\section*{Worked problem: oxygen profile between stacked 4H-SiC wafers}

\textbf{Problem.} Coaxial 4H-SiC wafers of diameter 100 mm and thickness $t=0.35$ mm stand at a pitch of $p=5$ mm in dilute O$_2$ at 1250 $^\circ$C. The total pressure is $P=100$ kPa and the O$_2$ mole fraction at the wafer rim is $x=5$\%. The model assumes an O$_2$ diffusivity $D=3$ cm$^2$/s and the same first-order consumption coefficient $k=1000$ nm/s on both facing surfaces, so that each surface takes up the O$_2$ flux $kC$. The gas in the gap is at rest, ideal and isothermal, no reaction occurs in it, and the state is steady.

Find (a) the fractional deficit of O$_2$ at the wafer centre, (b) the O$_2$ concentration there, and (c) the smallest pitch that keeps the deficit at or below 1\%.

\textbf{Solution.} The gas layer between facing surfaces has height $s$ and radius $R$:
\begin{equation}
s=p-t=4.65\ \mathrm{mm},\qquad R=50\ \mathrm{mm}.
\end{equation}
With $z$ measured from the midplane, the concentration obeys
\begin{equation}
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right)+\frac{\partial^2C}{\partial z^2}=0,\qquad
\mp D\frac{\partial C}{\partial z}=kC\ \text{ at } z=\pm\frac s2 .
\end{equation}
Averaging over $z$ gives, with $C_w$ the concentration at either surface,
\begin{equation}
\frac1r\frac{d}{dr}\left(r\frac{d\bar C}{dr}\right)=\frac{2k}{Ds}\,C_w .
\end{equation}

To relate $C_w$ to $\bar C$, take the solution $C\propto I_0(\mu r)\cos\mu z$, whose transverse profile is also imposed at the rim. With $\theta=\mu s/2$, the surface condition and the average yield
\begin{equation}
\theta\tan\theta=\frac{ks}{2D},\qquad \frac{\bar C}{C_w}=\frac{\tan\theta}{\theta}.
\end{equation}
For the smallest positive root, $\bar C/C_w\to1$ as $ks/D\to0$. Here $\bar C/C_w-1=2.6 \times 10^{-6}$, so we set $C_w=\bar C$. The solution that is finite at $r=0$ and equals $C_R$ at $r=R$ is then
\begin{equation}
\frac{\bar C(r)}{C_R}=\frac{I_0(\phi r/R)}{I_0(\phi)},\qquad \phi^2=\frac{2kR^2}{Ds}.
\end{equation}
The centre deficit follows from $I_0(0)=1$:
\begin{equation}
\delta=1-\frac{1}{I_0(\phi)}=\frac{\phi^2}{4}-\frac{3\phi^4}{64}+\dots
\end{equation}

\textbf{(a)} Inserting the data,
\begin{equation}
\phi^2=\frac{2(1000\ \mathrm{nm/s})(50\ \mathrm{mm})^2}{(3\ \mathrm{cm^2/s})(4.65\ \mathrm{mm})}=0.00358.
\end{equation}
The Bessel function gives $\delta=0.08955$\%, and the leading term $\phi^2/4$ gives 0.08961\%.

\textbf{(b)} With $T=(1250+273.15)\ \mathrm{K}=1523.15$ K and the gas constant $R_g$, the rim concentration is
\begin{equation}
C_R=\frac{xP}{R_gT}=0.39481\ \mathrm{mol/m^3}.
\end{equation}
At the centre,
\begin{equation}
\bar C(0)=(1-\delta)C_R=0.39446\ \mathrm{mol/m^3}.
\end{equation}

\textbf{(c)} Since $I_0$ increases with $\phi>0$ and $\phi$ decreases with $s$, the smallest gap belongs to the largest permitted $\phi$, called $\phi_*$. For the permitted deficit $\delta_*=1$\%,
\begin{equation}
I_0(\phi_*)=\frac{1}{1-\delta_*}\quad\Rightarrow\quad \phi_*=0.2008.
\end{equation}
Solving the definition of $\phi$ for the gap gives
\begin{equation}
s_*=\frac{2kR^2}{D\phi_*^2}=0.414\ \mathrm{mm},\qquad
p_*=s_*+t=0.764\ \mathrm{mm}.
\end{equation}
Because $s_*<s$, the ratio $ks/D$ is smaller than in part (a), and the replacement of $C_w$ by $\bar C$ carries a smaller relative error. The pitch $p_*$ is a result of the model with the assumed $D$ and $k$.

The centre deficit rises steeply as the wafers are brought close together. It is plotted against the pitch $p$ for the assumed $k=1000$ nm/s and two larger values, with the wafer diameter of 100 mm, the thickness $t=0.35$ mm and $D=3$ cm$^2$/s held fixed. The curve for the assumed $k$ meets the permitted deficit $\delta_*$ at $p_*$, and the curves for larger $k$ meet it at wider pitches.

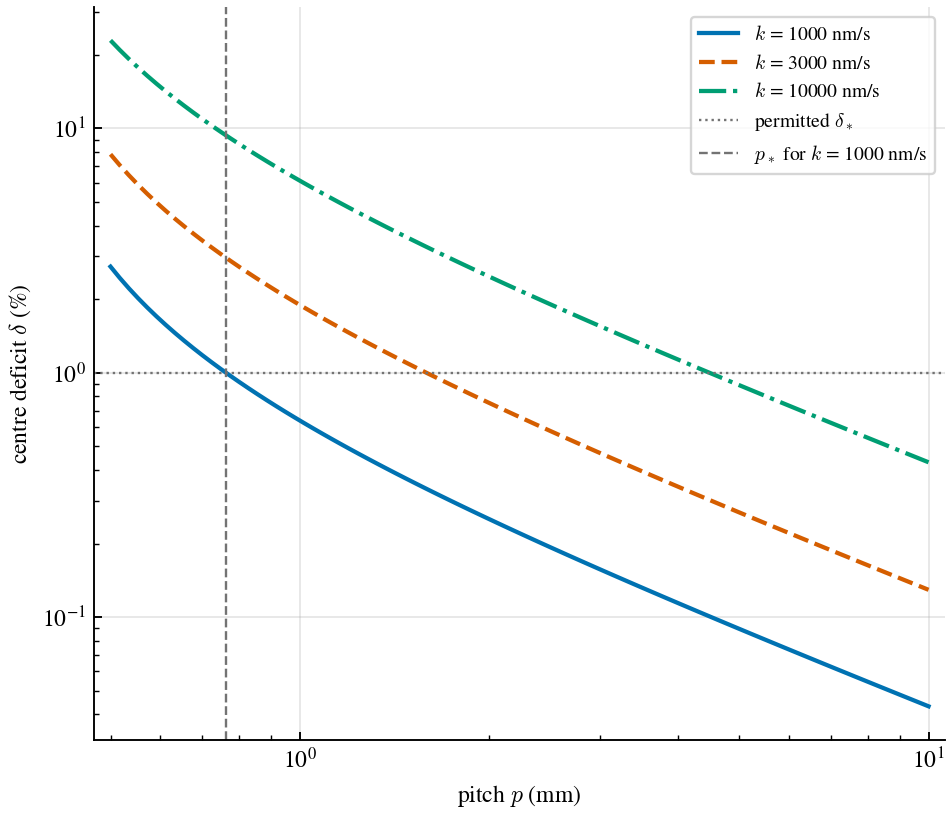

